Model and dimensionless groups

A droplet of fixed volume V, density ρ and surface tension γ rests on the flat top of a rigid, upright cylindrical wire of radius R. Top and sidewall meet at a right angle. Their Young angles θₜ and θₛ lie between 0 and π and follow from γ cos θ = γ_SV − γ_SL, with the solid–vapour and solid–liquid energies of each face. The contact line has a tension τ ≥ 0, the same on both faces and at the edge. Shapes and displacements are axisymmetric, and formulas use radians. The droplet is pinned if the free energy G has a local minimum with the line at the edge.

With the gravitational acceleration g, the parameters form two lengths, ℓ = τ/γ and a = √(γ/(ρg)). Each limiting volume is therefore R³ times a function of θₜ, θₛ and

λ = ℓ/R,  B = (R/a)².

For λ = B = 0 and given Young angles, γ drops out and the window scales as R³.

The window for λ = B = 0

The free surface is a spherical cap of base radius r, height H and angle β, measured through the liquid from the base plane. With t = H/r = tan(β/2), its volume and area are

V_c = πH(3r² + H²)/6,  A = π(r² + H²).  (1)

Eliminating dH between their differentials gives

dA = (2 sin β/r) dV_c + 2πr cos β dr.  (2)

On the top, G = γA − πr²γ cos θₜ up to a constant, and V_c = V, so

dG/dr = 2πrγ(cos β − cos θₜ).  (3)

Retreat from the edge costs energy when β > θₜ.

If the line descends the sidewall by h, the cap encloses part of the wire: r = R and V_c = V + πR²h. Wetting adds −2πRhγ cos θₛ to G, so

dG/dh = 2πRγ(sin β − cos θₛ).  (4)

This applies for β > π/2. A flatter cap would cut through the wire, and coating the wall with a film instead costs γ(1 − cos θₛ) > 0 per area. Descent thus costs energy when β < π/2 + θₛ. Including its thresholds, the window is

θₜ ≤ β ≤ π/2 + θₛ.  (5)

The pinned volume increases with β:

V(β) = (πR³/6) t(3 + t²),  V′(β) = (πR³/4)(1 + t²)².  (6)

Hence V_min = V(θₜ) and V_max = V(π/2 + θₛ). For θₛ ≥ π/2, expression (4) is positive for all π/2 < β < π, and there is no upper volume limit. From here on, θₛ < π/2 and θₜ < π/2 + θₛ.

Limits in the angles

For small θₜ, inserting t ≈ θₜ/2 + θₜ³/24 in (6) gives

V_min = (πR³/4) θₜ (1 + θₜ²/6 + …).  (7)

For small θₛ, t ≈ 1 + θₛ + θₛ²/2, and the upper limit tends to a hemisphere:

V_max = (2πR³/3)(1 + 3θₛ/2 + 3θₛ²/2 + …).

For small u = π/2 − θₛ, t ≈ 2/u − u/6, and it diverges:

V_max = (4πR³/(3u³))(1 + u²/2 + …).  (8)

The two terms of V in (6) are equal at t² = 3, or β = 2π/3. This crossover separates flat caps, V ≈ πR²H/2, from nearly complete spheres, V ≈ πH³/6; V_max passes it at θₛ = π/6.

The limiting volumes for λ = B = 0 are plotted in units of R³, V_min against θₜ and V_max against θₛ, together with the two-term forms (7) and (8). For acute Young angles the two limits lie on opposite sides of the hemisphere volume 2πR³/3, so a hemisphere is always pinned. Form (7) falls below V_min as θₜ grows, while (8) follows the steep rise of V_max and departs from it only toward small θₛ.

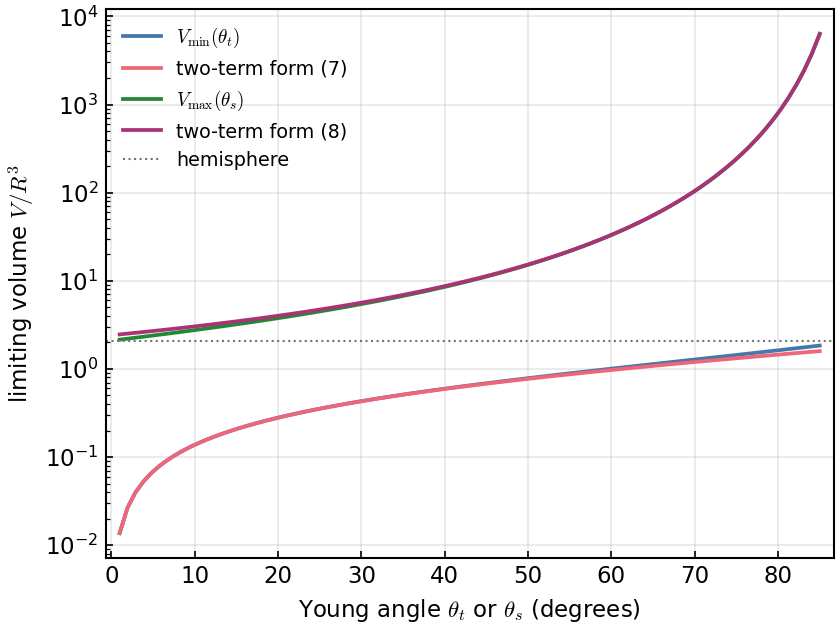

For large θₜ the window closes as ε = π/2 + θₛ − θₜ tends to zero. Since V″ = 2tV′,

V_max − V_min = V′(θₜ) ε [1 + ε tan(θₜ/2) + …].

Limits in size

The line energy 2πrτ adds 2πτ to (3) and nothing to (4), because descent leaves the circumference unchanged.

The cap makes A stationary at fixed rim and volume, so to first order in B gravity adds the potential energy of the undeformed cap. Let β now denote that cap's angle. Its volume moment about its base is M = πH²(2r² + H²)/12. On the top, dM/dr = −πrH²/3 at fixed volume. On the sidewall, the liquid's moment about the top plane is M − hV_c + πR²h²/2, with h-derivative πH(R² − H²)/6. Adding ρg times these derivatives to (3) and (4) gives the thresholds

lower: cos β = cos θₜ − λ + Bt²/6,
upper: sin β = cos θₛ − Bt(1 − t²)/12.  (9)

Linearizing in λ and B and using (6),

δV_min/V_min = λp − Bq,  δV_max/V_max = −Bq,  (10)

p = 3(1 + t²)³/[4t²(3 + t²)],  q = (1 + t²)³/[8(3 + t²)],

with t taken at the respective unperturbed threshold. The R³ law holds while λp and Bq are small. Line tension raises V_min by a fraction proportional to 1/R, and gravity lowers both limits by fractions proportional to R². The two corrections to V_min cancel at

R_× = [6ℓa²/tan²(θₜ/2)]^(1/3).

For thin wires with B = 0, the lower threshold in (9) reaches the upper one, cos β = −sin θₛ, at R_c = ℓ/(cos θₜ + sin θₛ). Below this radius no volume is pinned.

Size also bounds the angular limits. For small θₜ and λ with B = 0, (9) gives β² ≈ θₜ² + 2λ, so V_min departs from (7) near θₜ = √(2λ) and levels off at (πR³/4)√(2λ). For small u, q ≈ 2/u⁴, so (8) requires u ≫ (2B)^(1/4).

An Au–Ge droplet on a Ge wire

Take R = 25 nm and g = 9.81 m/s². The assumed parameters are θₜ = 45°, θₛ = 50°, γ = 1 J/m², ρ = 15000 kg/m³ and τ = 10⁻¹⁰ J/m; the results belong to this model.

For λ = B = 0, the window is 45° ≤ β ≤ 140°, that is, from V_min = 1.07 × 10⁴ nm³ to V_max = 2.37 × 10⁵ nm³, a factor of 22.1. The two-term forms (7) and (8) differ from these volumes by 1.1% and 0.89%.

The lengths ℓ = 0.10 nm and a = 2.61 mm give λ = 0.0040 and B = 9.2 × 10⁻¹¹. By (10), line tension raises V_min by 0.89%, and gravity lowers V_max by the fraction 6.8 × 10⁻¹⁰. The angular crossovers lie at θₜ = 5.1° and u = 0.21°, and R_× = 29 μm. To first order, both limits follow the R³ law within 1% for radii from 22 nm to 96 μm.